# Polarisation-dependent loss of a two-guide grating coupler

**Student:** A two-dimensional grating sends fibre light into two guides, one for each polarisation. If I add the two output powers, why should the total depend on the input polarisation at all?

**Lecturer:** Because the two polarisations that the guides accept need not be orthogonal. I need these premises.

1. The light has one frequency, and the device is linear and passive.
2. The fibre carries one spatial mode with two polarisations. Its field at the grating is a Jones vector $e\in\mathbb C^2$, scaled so that $e^\dagger e$ is the input power. I set $e^\dagger e=1$.
3. Each output guide carries one mode, with amplitude $a_j$ scaled so that $|a_j|^2$ is its power.
4. The two powers are added, as $P=|a_1|^2+|a_2|^2$.
5. Both guides have the same peak efficiency $h>0$.

**Student:** "Accepted polarisation" sounds vague. What is it, precisely?

**Lecturer:** Linearity makes $a_j$ a linear function of $e$, so there is a vector $t_j$ with $a_j=t_j^\dagger e$. The Cauchy–Schwarz inequality gives

$$|a_j|^2=|t_j^\dagger e|^2\le (t_j^\dagger t_j)(e^\dagger e)=t_j^\dagger t_j ,$$

with equality when $e$ is parallel to $t_j$. The peak efficiency is therefore $h=t_j^\dagger t_j$, and it is reached at the unit vector $u_j=t_j/\sqrt h$. That vector is the accepted state, and

$$a_j=\sqrt h\,u_j^\dagger e .$$

A polarisation orthogonal to $u_j$ puts no power into guide $j$.

**Student:** And the overlap: is it the amplitude or the power overlap?

**Lecturer:** The amplitude overlap. Write

$$u_1^\dagger u_2=s\,e^{i\varphi},\qquad 0\le s<1 .$$

The phase $\varphi$ changes if I redefine the phase of an output amplitude, but $s$ does not. If $s=0$, I choose $\varphi=0$. To connect $s$ with a power, launch $e=u_1$. Guide 1 then receives $h$, and guide 2 receives $h|u_2^\dagger u_1|^2=hs^2$. The power ratio of the two guides in this test is $s^2$, so $s$ is its square root.

## The range of the summed output

**Student:** Then I would guess that the extremes occur at $u_1$ and $u_2$, where one guide is at its peak.

**Lecturer:** Test the guess. At $e=u_1$ the sum is $h(1+s^2)$. To find the true extremes, write the sum as a quadratic form:

$$P=h\,e^\dagger S e,\qquad S=u_1u_1^\dagger+u_2u_2^\dagger .$$

$S$ is Hermitian, so its eigenvectors give the extremes. Try

$$v_\pm=u_1\pm e^{-i\varphi}u_2 .$$

**Student:** Why that phase?

**Lecturer:** It makes the overlap between the two terms real. Act with $S$ and collect the coefficients of $u_1$ and $u_2$:

$$\begin{aligned}
S v_\pm&=u_1\left(1\pm e^{-i\varphi}s e^{i\varphi}\right)+u_2\left(s e^{-i\varphi}\pm e^{-i\varphi}\right)\\
&=(1\pm s)\,u_1\pm(1\pm s)\,e^{-i\varphi}u_2\\
&=(1\pm s)\,v_\pm .
\end{aligned}$$

In the second line I used $s\pm1=\pm(1\pm s)$. So the eigenvalues are $1+s$ and $1-s$.

**Student:** You have to show that $v_-$ isn't zero. Otherwise that eigenvalue means nothing.

**Lecturer:** Its squared length settles that:

$$v_\pm^\dagger v_\pm=1+1\pm 2\,\mathrm{Re}\left(e^{-i\varphi}s e^{i\varphi}\right)=2(1\pm s).$$

Both lengths are positive because $s<1$. The vectors are also orthogonal:

$$v_+^\dagger v_-=1-e^{-i\varphi}s e^{i\varphi}+e^{i\varphi}s e^{-i\varphi}-1=0 .$$

Hence $w_\pm=v_\pm/\sqrt{2(1\pm s)}$ form an orthonormal basis of the polarisation space. Any unit input is $e=c_+w_++c_-w_-$ with $|c_+|^2+|c_-|^2=1$, and

$$P=h\left[(1+s)|c_+|^2+(1-s)|c_-|^2\right]=h\left[1+s\left(|c_+|^2-|c_-|^2\right)\right].$$

The difference $|c_+|^2-|c_-|^2$ takes every value from $-1$ to $1$. Therefore

$$\boxed{\,h(1-s)\le P\le h(1+s)\,}$$

and both ends are reached, at $w_-$ and $w_+$.

**Student:** So at $u_1$ I get $h(1+s^2)$, which lies below $h(1+s)$ whenever $0<s<1$. My guess missed the maximum.

**Lecturer:** Yes. At $w_+$ neither guide is at its peak when $s>0$. By the symmetry of $v_+$ in the two states, each guide receives half of $h(1+s)$, which is less than $h$.

## Loss contrast

**Lecturer:** Define the polarisation-dependent loss as the ratio of the largest to the smallest summed output, in decibels:

$$\boxed{\,L=10\log_{10}\frac{P_{\max}}{P_{\min}}=10\log_{10}\frac{1+s}{1-s}\ \text{dB}\,}$$

The peak efficiency cancels.

The contrast starts from zero for orthogonal accepted states and climbs ever more steeply as they approach each other, reaching 4.77 dB at $s=1/2$. The curve shows $L$ against the overlap magnitude $s$ for two guides of equal peak efficiency, whatever the value of $h$.

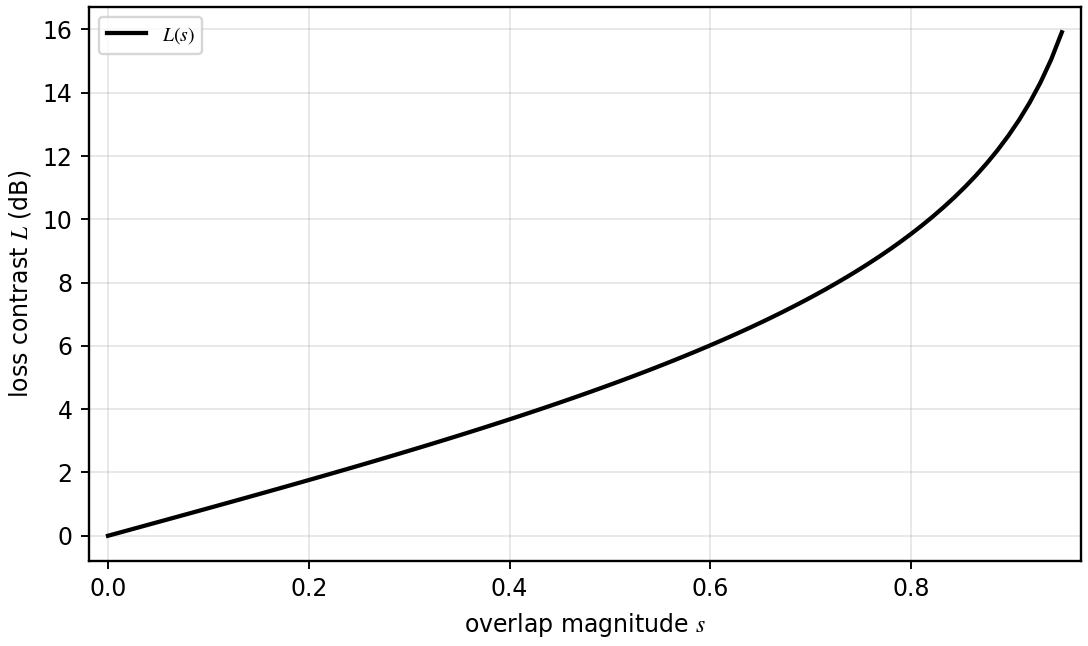

**Student:** The fibre before the chip turns the polarisation in a way I don't know. Doesn't that change $s$?

**Lecturer:** Suppose the fibre has no loss, so that it acts as a unitary matrix $U$ and $e=Ue_{\rm in}$. Then $u_j^\dagger e=(U^\dagger u_j)^\dagger e_{\rm in}$, so the accepted states at the fibre input are $U^\dagger u_j$. Their overlap is

$$(U^\dagger u_1)^\dagger(U^\dagger u_2)=u_1^\dagger UU^\dagger u_2=u_1^\dagger u_2 .$$

The fibre changes which input gives the maximum, but leaves $s$ and $L$ alone.

**Student:** Where did you need equal efficiencies?

**Lecturer:** In the factor $h$ in front of $S$. Take orthogonal accepted states with peaks $h_1>h_2>0$. Then $P=h_1|u_1^\dagger e|^2+h_2|u_2^\dagger e|^2$ runs from $h_2$ to $h_1$, and there is a contrast even at $s=0$. Our formula gives the contrast due to overlap at equal peaks.

**Student:** Could I join the guides in a combiner with a single-mode output and keep the result?

**Lecturer:** No, because that drops premise 4. The combiner's output amplitude is linear in $e$, so it has the form $b=m_1e_1+m_2e_2$. The input proportional to $(m_2,-m_1)$ gives $b=0$. If $b$ is not zero for all inputs, its minimum power is zero and its maximum is not, so the ratio has no finite value.

## The limit set by passivity

**Student:** Each guide has $h\le1$ by energy conservation. Why isn't that enough?

**Lecturer:** Energy conservation applies to the sum. Reflected, transmitted and absorbed powers cannot be negative in a passive device, so $P\le1$ for every unit input. The most demanding input is $w_+$, which gives

$$h(1+s)\le1\quad\Longrightarrow\quad\boxed{\,h\le\frac{1}{1+s}\,}$$

Conversely, if this inequality holds, then $P\le h(1+s)\le1$ for every unit input. It is thus equivalent to the condition that the summed output never exceeds the input.

**Student:** So two guides with overlapping states cannot both have perfect peak efficiency.

**Lecturer:** Right: $h=1$ requires $s=0$. At the limit $h=1/(1+s)$ the largest output is 1 and the smallest is $(1-s)/(1+s)$. Reaching the limit does not remove the contrast.

## A silicon grating under a tilted fibre

**Student:** Give me a case where $s$ comes from geometry. My fibre is tilted by 10° from the chip normal.

**Lecturer:** Take a model of a two-dimensional silicon grating. The chip lies in the $xy$ plane, and the fibre is tilted by $\theta$ in the $xz$ plane. The two guides leave at right angles to each other, symmetrically about the $x$ axis. I treat the incident light as a plane wave along the fibre axis. Its two unit polarisation vectors are

$$\hat p=(\cos\theta,0,\sin\theta),\qquad \hat q=(0,1,0).$$

I assume that each guide responds to the incident electric field along one in-plane direction, perpendicular to that guide:

$$d_1=\frac{(1,-1,0)}{\sqrt2},\qquad d_2=\frac{(1,1,0)}{\sqrt2},\qquad a_j=\kappa\,d_j\cdot E .$$

The mirror symmetry $y\to-y$ exchanges the guides, so they share one constant $\kappa$.

**Student:** But $d_1$ and $d_2$ are orthogonal. Where does the overlap come from?

**Lecturer:** From the projection onto the fibre's polarisation space. With $E=e_p\hat p+e_q\hat q$,

$$a_1=\frac{\kappa}{\sqrt2}\left(e_p\cos\theta-e_q\right),\qquad a_2=\frac{\kappa}{\sqrt2}\left(e_p\cos\theta+e_q\right).$$

The accepted states, in components along $\hat p$ and $\hat q$, are

$$u_1=\frac{(\cos\theta,-1)}{\sqrt{1+\cos^2\theta}},\qquad u_2=\frac{(\cos\theta,1)}{\sqrt{1+\cos^2\theta}},$$

and both guides have $h=|\kappa|^2(1+\cos^2\theta)/2$. The overlap is

$$u_1^\dagger u_2=\frac{\cos^2\theta-1}{1+\cos^2\theta}\quad\Longrightarrow\quad s=\frac{\sin^2\theta}{1+\cos^2\theta}.$$

Since $1+s=2/(1+\cos^2\theta)$ and $1-s=2\cos^2\theta/(1+\cos^2\theta)$, the contrast becomes

$$L=10\log_{10}\frac{1}{\cos^2\theta}\ \text{dB}.$$

**Student:** Can I check that without the overlap formula?

**Lecturer:** Add the two powers directly. The cross terms cancel, leaving $P=|\kappa|^2\left(|e_p|^2\cos^2\theta+|e_q|^2\right)$. The maximum is $|\kappa|^2$ at $\hat q$, the minimum is $|\kappa|^2\cos^2\theta$ at $\hat p$, and their ratio is the same.

For the numbers, let the peak efficiency of each guide have the assumed value $h=$ 0.4. At a tilt of 10° the model gives:

| Quantity | Value |
|---|---|
| Overlap magnitude $s$ | 0.0153 |
| Smallest summed output $h(1-s)$ | 0.3939 |
| Largest summed output $h(1+s)$ | 0.4061 |
| Loss contrast $L$ | 0.133 dB |
| Passivity limit on $h$ | 0.9849 |

The assumed $h$ lies below the passivity limit, so the summed output stays below the input power for every polarisation. Changing $h$ within that limit rescales both outputs and leaves the contrast of 0.133 dB unchanged.